# How do the apparent orders and the apparent activation energy follow from a Langmuir–Hinshelwood growth law?

I am modelling the chemical vapour deposition of doped polysilicon from silane and phosphine with a rate law of the form

$$R=k\,\frac{\prod_i (K_iP_i)^{a_i}}{\left(1+\sum_j K_jP_j\right)^m}.$$

Near one operating point I want to replace it by a power law, $R\propto e^{-E_{\rm app}/k_BT}\prod_i P_i^{n_i}$. How are the orders $n_i$ and the energy $E_{\rm app}$ related to $a_i$, $m$, the activation energy of $k$ and the adsorption enthalpies? And why does adding phosphine change the Arrhenius slope in my model, although I leave the barrier of the surface reaction untouched?

---

## Answer

With $\theta_i$ the fraction of sites covered by species $i$, $E$ the activation energy of $k$, and $\Delta H_i$ the adsorption enthalpy (negative for exothermic adsorption),

$$n_i=a_i-m\theta_i,\qquad E_{\rm app}=E+\sum_i n_i\,\Delta H_i .$$

The same numbers $n_i$ appear in both formulas because $K_i$ and $P_i$ enter the rate through their product. The derivation starts from the model behind the rate law, since that model identifies the coverages and fixes the sign of $\Delta H_i$.

### Premises and conventions

1. The surface has a large, fixed number of equivalent sites. Each is vacant or holds one molecule, and adsorbed molecules do not interact.
2. The gas is ideal and has the temperature $T$ of the surface. The $P_i$ are the partial pressures at the surface, and they are the independent variables together with $T$.
3. Every species adsorbs without dissociating and is in equilibrium with the gas. The growth reaction is taken to be too slow to disturb this equilibrium.
4. Growth proceeds through one irreversible step on a group of $m$ neighbouring sites. Of these, $a_i$ hold species $i$ and the remaining $m-A$ are vacant, where $A=\sum_i a_i\le m$. A species that occupies sites without taking part in the step has $a_i=0$ and is called an inhibitor.
5. The products leave the sites at once, and the new surface offers the same sites as the old one. The rate coefficient $k$ depends on temperature but not on coverage.

Energies are per molecule, and $\beta=1/k_BT$. For molar energies, replace $k_B$ by the gas constant. The local orders and the apparent activation energy are defined by

$$n_i=\left(\frac{\partial\ln R}{\partial\ln P_i}\right)_{T,\,P_{j\ne i}},\qquad E_{\rm app}=-\left(\frac{\partial\ln R}{\partial\beta}\right)_{P}.\tag{1}$$

The subscript $P$ means that all partial pressures are held fixed. In the same way $E=-d\ln k/d\beta$, which is the constant in the exponent if $k=k_0e^{-\beta E}$.

### Step 1: the coverages

Let $N_i$ of the $N$ sites hold species $i$, and let $N_0=N-\sum_iN_i$ be vacant. The coverages are $\theta_i=N_i/N$ and the vacant fraction is $\theta_0=N_0/N$. By premise 1, all

$$W=\frac{N!}{N_0!\,\prod_i N_i!}$$

arrangements have the same energy. The free energy of the layer is therefore $\sum_iN_ig_i-k_BT\ln W$, where $g_i(T)$ is the free energy of one adsorbed molecule relative to a vacant site.

Adding a molecule of species $i$ removes one vacancy, so Stirling's formula gives $\partial\ln W/\partial N_i=\ln(N_0/N_i)$. The chemical potentials in the layer and in the ideal gas are then

$$\mu_i^{\rm ads}=g_i+k_BT\ln\frac{\theta_i}{\theta_0},\qquad \mu_i^{\rm gas}=\mu_i^\circ+k_BT\ln\frac{P_i}{P^\circ},$$

with $P^\circ$ a fixed standard pressure. Premise 3 makes the two equal, which gives

$$\theta_i=K_iP_i\,\theta_0,\qquad K_i=\frac{e^{-\beta\Delta G_i}}{P^\circ},\qquad \Delta G_i=g_i-\mu_i^\circ .\tag{2}$$

Every site is either vacant or occupied, so $\theta_0+\sum_j\theta_j=1$. Inserting (2) and solving for $\theta_0$ yields

$$\theta_0=\frac1D,\qquad \theta_i=\frac{K_iP_i}{D},\qquad D=1+\sum_jK_jP_j .\tag{3}$$

Write $\Delta G_i=\Delta H_i-T\Delta S_i$, each difference being the adsorbed state minus the gas. The Gibbs–Helmholtz relation $d(\beta\Delta G_i)/d\beta=\Delta H_i$ turns (2) into the van 't Hoff equation,

$$\frac{d\ln K_i}{d\beta}=-\Delta H_i .\tag{4}$$

This step does not require $\Delta H_i$ to be constant. For exothermic adsorption it says that $K_i$ falls on heating.

### Step 2: the rate law

All arrangements are equally probable and $N$ is large, so the sites of a group are occupied independently. The probability that a group has the occupation required by premise 4 is thus a product of one factor per site. Absorb into $k$ the number of groups per area, the number of equivalent placements within a group, the reaction frequency and the volume deposited per event. The growth rate is then

$$R=k\,\theta_0^{\,m-A}\prod_i\theta_i^{a_i}=k\,\frac{\prod_i(K_iP_i)^{a_i}}{D^{m}} .\tag{5}$$

The second form follows from (3): the vacancies supply $m-A$ factors of $1/D$ and the reactants supply $A$ more. This is the law in the question, and it identifies $m$ as the number of sites that the step needs.

### Step 3: the orders

Introduce $x_i=\ln(K_iP_i)$. The logarithm of (5) is

$$\ln R=\ln k+\sum_i a_ix_i-m\ln\Big(1+\sum_je^{x_j}\Big).$$

Since $\partial\ln D/\partial x_i=e^{x_i}/D=\theta_i$ by (3), the total differential is

$$d\ln R=d\ln k+\sum_i(a_i-m\theta_i)\,dx_i .\tag{6}$$

At fixed temperature $k$ and all $K_i$ are constant, so $d\ln k=0$ and $dx_i=d\ln P_i$. Comparison with (1) gives the first result:

$$\boxed{\,n_i=a_i-m\theta_i\,}\tag{7}$$

The term $a_i$ counts the molecules of species $i$ that the step uses. The term $m\theta_i$ is the mean number that a group of $m$ sites already holds.

For $P_i>0$ the coverage lies between 0 and 1, so $a_i-m<n_i<a_i$. An inhibitor has the negative order $-m\theta_i$. Summing (7) over the species gives the overall order $\sum_in_i=A-m(1-\theta_0)$, which governs a change of total pressure at fixed composition.

### Step 4: the activation energy

Now let the temperature vary as well. The definition of $E$ gives $d\ln k=-E\,d\beta$, and (4) gives $dx_i=d\ln P_i-\Delta H_i\,d\beta$. Substituting both into (6) and using (7),

$$d\ln R=\sum_in_i\,d\ln P_i-\Big(E+\sum_in_i\Delta H_i\Big)d\beta .\tag{8}$$

At fixed pressures the first sum vanishes, and (1) gives the second result:

$$\boxed{\,E_{\rm app}=E+\sum_in_i\,\Delta H_i\,}\tag{9}$$

The sum includes the inhibitors. No derivative of $n_i$ appears, because (6) already contains the change of the coverages. Equation (8) also shows that the power law in the question, with these $n_i$ and $E_{\rm app}$, reproduces $\ln R$ to first order in the changes of $\ln P_i$ and $\beta$. Equations (7) to (9) hold at every coverage under premises 1 to 5.

To interpret (9), define the mean adsorption enthalpy per site, $\bar H=\sum_j\theta_j\Delta H_j$, in which a vacant site counts as zero. Inserting (7) gives

$$E_{\rm app}=\Big(E+\sum_ia_i\Delta H_i\Big)-m\bar H .\tag{10}$$

The bracket is the activation energy in the limit of an empty surface: the barrier of the step plus the enthalpy of bringing its reactants from the gas. The term $-m\bar H$ is the mean enthalpy needed to clear $m$ sites. An exothermically adsorbed inhibitor has $n_i<0$ and $\Delta H_i<0$, so its term in (9) is positive. By (4), heating lowers its $K_i$ and hence, at fixed pressures, its coverage relative to the vacant sites, $\theta_i/\theta_0=K_iP_i$.

### Step 5: how the local values drift

Differentiating $\theta_i=e^{x_i}/D$ gives

$$\frac{\partial\theta_i}{\partial x_j}=\theta_i(\delta_{ij}-\theta_j),\tag{11}$$

where $\delta_{ij}$ is the Kronecker delta. With (7), it follows that $\partial n_i/\partial\ln P_j=-m\theta_i(\delta_{ij}-\theta_j)$. Raising the pressure of one species therefore lowers its own order and raises the order of every other adsorbed species.

Equation (11) also gives $\partial\bar H/\partial x_i=\theta_i(\Delta H_i-\bar H)$, so from (10)

$$\frac{\partial E_{\rm app}}{\partial\ln P_i}=-m\theta_i\,(\Delta H_i-\bar H).\tag{12}$$

Adding a species raises $E_{\rm app}$ when its adsorption is more exothermic than the site average $\bar H$.

For the temperature dependence, add the premise that $E$ and all $\Delta H_i$ are constant. At fixed pressures $dx_i=-\Delta H_i\,d\beta$, so $\partial\bar H/\partial\beta=-\sigma^2$, where $\sigma^2=\sum_i\theta_i\Delta H_i^2-\bar H^2$. With $d\beta=-dT/k_BT^2$, equation (10) gives

$$\left(\frac{\partial E_{\rm app}}{\partial T}\right)_P=-\frac{m\,\sigma^2}{k_BT^2}\le0 .\tag{13}$$

The inequality holds because $\sigma^2$ is the variance of the adsorption enthalpy over all sites, vacant ones included. The plot of $\ln R$ against $1/T$ is thus concave. Integrating (1) shows that the slope between two of its points is an average of the local values:

$$-\frac{\ln R(\beta_2)-\ln R(\beta_1)}{\beta_2-\beta_1}=\frac1{\beta_2-\beta_1}\int_{\beta_1}^{\beta_2}E_{\rm app}\,d\beta .\tag{14}$$

### Step 6: two changes of the conditions

**Fixed concentrations.** If the number densities $c_i$ are held fixed instead of the pressures, then $P_i=c_i/\beta$ and $d\ln P_i=-d\beta/\beta$. Equation (8) then gives the activation energy $E_{\rm app}+k_BT\sum_in_i$.

**Dissociative adsorption.** Change premise 3 so that species $i$ splits into $s_i$ identical fragments, each on one site, and let $a_i$ and $\theta_i$ refer to the fragments. Equilibrium now requires $\mu_i^{\rm gas}=s_i\mu_i^{\rm ads}$, so $\theta_i=(K_iP_i)^{1/s_i}\theta_0$ with $\Delta G_i=s_ig_i-\mu_i^\circ$. Equation (6) holds with $x_i=\ln(K_iP_i)/s_i$, and the order becomes $n_i=(a_i-m\theta_i)/s_i$. Equation (9) keeps its form, with $\Delta H_i$ counted per gas molecule.

### Numerical illustration: silane with phosphine

Take a model of doped polysilicon growth that obeys premises 1 to 5. Silane (S) and phosphine (P) adsorb as molecules on the same sites. The growth step is assumed to be the reaction of one adsorbed silane molecule with a neighbouring vacant site, and phosphine is treated as an inhibitor. Then $a_{\rm S}=1$, $a_{\rm P}=0$ and $m=2$, so

$$R=\frac{k\,K_{\rm S}P_{\rm S}}{(1+K_{\rm S}P_{\rm S}+K_{\rm P}P_{\rm P})^2},\qquad n_{\rm S}=1-2\theta_{\rm S},\qquad n_{\rm P}=-2\theta_{\rm P}.$$

The following parameters are assumed and independent of temperature, so the results describe the model and are not data for silicon:

- barrier of the step, $E$ = 2.4 eV;
- adsorption enthalpies, $\Delta H_{\rm S}$ = −1.4 eV and $\Delta H_{\rm P}$ = −2.0 eV;
- adsorption entropy of both gases, $\Delta S/k_B$ = −12, at the standard pressure $P^\circ$ = 10⁵ Pa.

At $T$ = 900 K, equation (2) gives $K_{\rm S}$ = 0.00425 Pa⁻¹ and $K_{\rm P}$ = 9.73 Pa⁻¹. With $P_{\rm S}$ = 50 Pa, equations (3), (5), (7) and (9) give the table below, where $R_0$ is the rate without phosphine.

| $P_{\rm P}$ (Pa) | $\theta_{\rm S}$ | $\theta_{\rm P}$ | $R/R_0$ | $n_{\rm S}$ | $n_{\rm P}$ | $E_{\rm app}$ (eV) |
|---|---|---|---|---|---|---|
| 0 | 0.175 | 0 | 1 | 0.650 | 0 | 1.49 |
| 0.02 | 0.151 | 0.138 | 0.743 | 0.698 | -0.277 | 1.98 |
| 0.1 | 0.097 | 0.445 | 0.308 | 0.806 | -0.890 | 3.05 |
| 0.5 | 0.035 | 0.800 | 0.040 | 0.930 | -1.601 | 4.30 |

Phosphine lowers the rate and displaces silane, which moves the silane order towards 1. Since $\Delta H_{\rm P}<\Delta H_{\rm S}<0$, the phosphine enthalpy lies below the average $\bar H$, and by (12) $E_{\rm app}$ rises steadily with $P_{\rm P}$. As $\theta_{\rm P}\to1$ it approaches $E+\Delta H_{\rm S}-2\Delta H_{\rm P}$ = 5.00 eV.

The two adsorption terms in (9) cancel when $(1-K_{\rm S}P_{\rm S}+K_{\rm P}P_{\rm P})\Delta H_{\rm S}=2K_{\rm P}P_{\rm P}\Delta H_{\rm P}$, that is, at

$$P_{\rm P}=\frac{(1-K_{\rm S}P_{\rm S})\,\Delta H_{\rm S}}{K_{\rm P}\,(2\Delta H_{\rm P}-\Delta H_{\rm S})},$$

which is 0.0436 Pa. Below this pressure the apparent activation energy is smaller than the barrier $E$, and above it it is larger.

The plot below shows $E_{\rm app}$ from (9) against the phosphine pressure at $P_{\rm S}$ = 50 Pa for $T$ = 875, 900 and 925 K. Although the barrier stays at 2.4 eV, the curve for 900 K rises from 1.49 eV without phosphine, crosses $E$ at the marked pressure and approaches 5.00 eV as phosphine fills the surface. Heating lowers $K_{\rm P}$ and moves the rise to higher pressures, but leaves the upper limit unchanged.

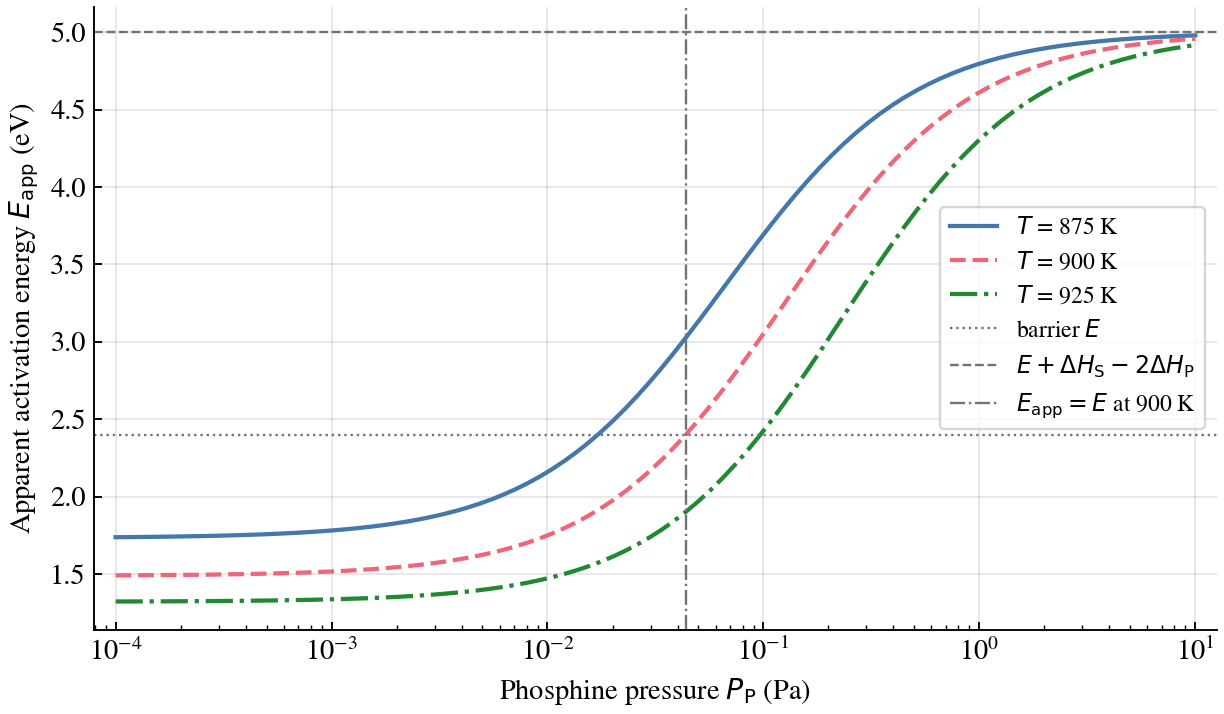

At $P_{\rm P}$ = 0.1 Pa, the silane term in (9) is -1.13 eV and the phosphine term is +1.78 eV. Added to the unchanged barrier of 2.4 eV, they give the tabulated 3.05 eV. At the same pressures the local value falls from 3.69 eV at 875 K to 2.43 eV at 925 K, as (13) requires. The two-point Arrhenius slope (14) between these temperatures is 3.07 eV.